Dear colleague,

The shot-noise roughness of a written edge depends on beam blur and resist blur separately, not merely on their combined width. For Gaussian beam blur b, Gaussian resist smoothing r and n₀ electrons per area in the exposed region, the rms edge displacement at the half-dose threshold is, to leading order in large n₀,

σ = √(b² + r²) / (2 r √n₀),

and displacements a distance y apart along the edge have correlation exp(−y²/(4r²)). Here is the derivation.

PREMISES AND CONVENTIONS

The edge lies along the y axis. The pattern fills x < 0 and is unbounded in y and towards negative x.

(a) The aimed positions of the electrons form a Poisson process with uniform density n₀ for x < 0 and zero for x > 0.

(b) Each electron lands with an independent random displacement, Gaussian in x and in y, with standard deviation b along each axis.

(c) Each landed electron adds the same smooth spot to the resist signal. The spot is G(x, y) = φ_r(x) φ_r(y), where

φ_a(x) = exp(−x²/(2a²)) / (√(2π) a)

is the normalised Gaussian of standard deviation a. No other source of signal or noise is present.

(d) The developed edge x = X(y) is the contour near x = 0 on which the signal S equals n₀/2, half its mean value deep inside the pattern.

(e) The noise is small enough to keep the leading order in large n₀ at fixed b and r.

STEP 1. WHERE THE ELECTRONS LAND

Independent displacement of the points of a Poisson process gives another Poisson process, whose density is the original one convolved with the displacement distribution. The y integral gives 1, so the landing density is

n(x) = n₀ ∫_{−∞}^{0} φ_b(x − t) dt = (n₀/2) erfc(x/(√2 b)).   (1)

Since erfc(z) + erfc(−z) = 2, this density satisfies

n(x) + n(−x) = n₀.   (2)

Beam blur therefore changes the mean density but leaves the landing events statistically independent.

STEP 2. THE MEAN SIGNAL AND ITS SLOPE

The mean signal m(x) is n(x) convolved with φ_r. Convolving two Gaussians adds their variances, so the total blur is

s = √(b² + r²),

and

m(x) = n₀ ∫_{−∞}^{0} φ_s(x − t) dt = (n₀/2) erfc(x/(√2 s)).   (3)

Hence m(0) = n₀/2, which puts the mean contour at x = 0. Differentiating (3) gives m′(x) = −n₀ φ_s(x), and so

m′(0) = −n₀ / (√(2π) s).   (4)

Both blurs enter the slope, through s.

STEP 3. THE NOISE IN THE SIGNAL

Write S(x, y) = m(x) + f(x, y), where f has zero mean. Divide the plane into small cells of area dA. The counts in different cells are independent, and each count has variance equal to its mean, n dA. Multiplying each variance by the two spot weights and summing over cells gives the covariance at two points (0, y₁) and (0, y₂) on the mean edge:

C = ∫∫ n(u) G(−u, y₁ − v) G(−u, y₂ − v) du dv.

The spot factorises, so C = A B with

A = ∫ n(u) φ_r(u)² du,
B = ∫ φ_r(y₁ − v) φ_r(y₂ − v) dv,

both taken over the whole line.

For A, the factor φ_r(u)² is even in u. Averaging the integrand at u and −u and using (2) replaces n(u) by n₀/2:

A = (n₀/2) ∫ exp(−u²/r²) du / (2π r²)
  = (n₀/2) · √π r / (2π r²)
  = n₀ / (4√π r).   (5)

For B, set y = y₁ − y₂ and w = v − (y₁ + y₂)/2. Completing the square gives

(y₁ − v)² + (y₂ − v)² = 2w² + y²/2.

Therefore

B = exp(−y²/(4r²)) ∫ exp(−w²/r²) dw / (2π r²)
  = exp(−y²/(4r²)) / (2√π r).   (6)

The product of (5) and (6) is

C(y) = n₀ exp(−y²/(4r²)) / (8π r²).   (7)

The beam blur b has cancelled from the noise on the mean edge. It moves electrons across the edge, but the symmetry (2) keeps the weighted count at n₀/2. The smoothing r, in contrast, averages over neighbouring electrons and lowers the variance.

STEP 4. FROM SIGNAL NOISE TO EDGE DISPLACEMENT

The contour condition is m(X) + f(X, y) = n₀/2. Expand it about x = 0. Since m(0) = n₀/2 and m″(0) = 0,

m′(0) X + f(0, y) + X ∂f/∂x(0, y) + … = 0.   (8)

The mean m scales as n₀, while f and its derivatives have rms values that scale as √n₀. The first two terms of (8) thus balance with X of order 1/√n₀, and each is of order √n₀. The third term is of order 1, and the later ones are smaller still in powers of 1/√n₀. To leading order,

X(y) = −f(0, y) / m′(0) = √(2π) s f(0, y) / n₀.   (9)

A local excess of signal moves the edge outwards, as the positive sign requires.

STEP 5. ROUGHNESS AND CORRELATION

From (7) and (9), the covariance of the edge displacement is

⟨X(y₁) X(y₂)⟩ = (2π s²/n₀²) · n₀ exp(−y²/(4r²)) / (8π r²)
              = [s²/(4 r² n₀)] exp(−y²/(4r²)).   (10)

At y = 0 this is the variance. Its square root is

σ = s/(2 r √n₀) = √(b² + r²) / (2 r √n₀).   (11)

Dividing (10) by σ² leaves the correlation

ρ(y) = exp(−y²/(4r²)),   (12)

which falls to 1/e at y = 2r. The beam blur changes the amplitude of the roughness but not its correlation along the edge.

Two consequences help in dividing a blur budget. First, (11) can be written as

σ = √(1 + b²/r²) / (2√n₀).

For b = 0 the roughness is 1/(2√n₀), whatever the value of r: the gain from averaging cancels the loss of slope. Second, at fixed total blur s, σ is proportional to 1/r. Exchanging the values of b and r leaves the mean profile (3) unchanged but multiplies σ by r/b, where b and r are the values before the exchange.

STEP 6. A CHECK ON THE SMALL-NOISE PREMISE

The first term dropped from (8) is small if the random slope ∂f/∂x is small beside m′(0). Its variance follows from the same cell sum, with φ_r(−u) replaced by its derivative φ_r′(−u) = (u/r²) φ_r(u). The weight is again even after squaring, so (2) applies:

⟨(∂f/∂x)²⟩ = (n₀/2) [∫ (u²/r⁴) φ_r(u)² du] · 1/(2√π r)
           = (n₀/2) · 1/(4√π r³) · 1/(2√π r)
           = n₀/(16π r⁴).   (13)

Dividing the rms value by |m′(0)| from (4) gives

q = s/(2√2 r² √n₀) = σ/(√2 r).   (14)

The condition is thus that the rms displacement be small compared with r. Because s ≥ r, the displacement is then also small compared with the width of the mean profile.

NUMERICAL ILLUSTRATION

Take a model direct-write exposure at 5 keV and 30 µC/cm², with an assumed beam blur b = 6 nm and an assumed resist smoothing r = 5 nm. Once b, r and n₀ are set, the beam energy does not appear in (11).

Dividing the dose by the elementary charge e gives the electron density:

n₀ = dose/e = 1.87 electrons per nm².

The total blur is s = 7.81 nm. By (7), the rms signal noise relative to the threshold n₀/2 is

1/√(2π r² n₀) = 5.83 percent.

Equation (11) then gives the rms edge displacement

σ = 0.571 nm,

and (12) gives a correlation that falls to 1/e over 2r = 10 nm along the edge. The slope ratio (14) is q = 0.081, below one tenth, so the first neglected term is small in this model.

More beam blur raises the roughness, whereas more resist smoothing lowers it whenever beam blur is present. The figure shows σ from (11) against r for b = 0, 3 and 6 nm, with the dose held at 30 µC/cm². The two upper curves fall towards the flat line for b = 0, which lies at 0.365 nm.

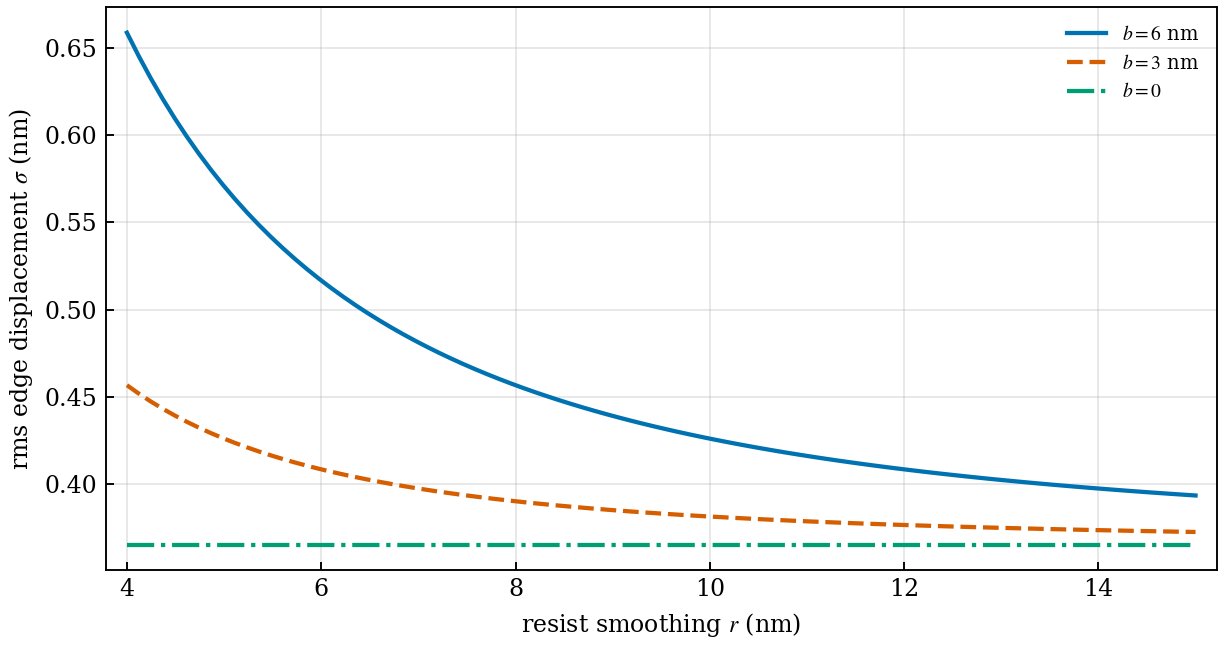

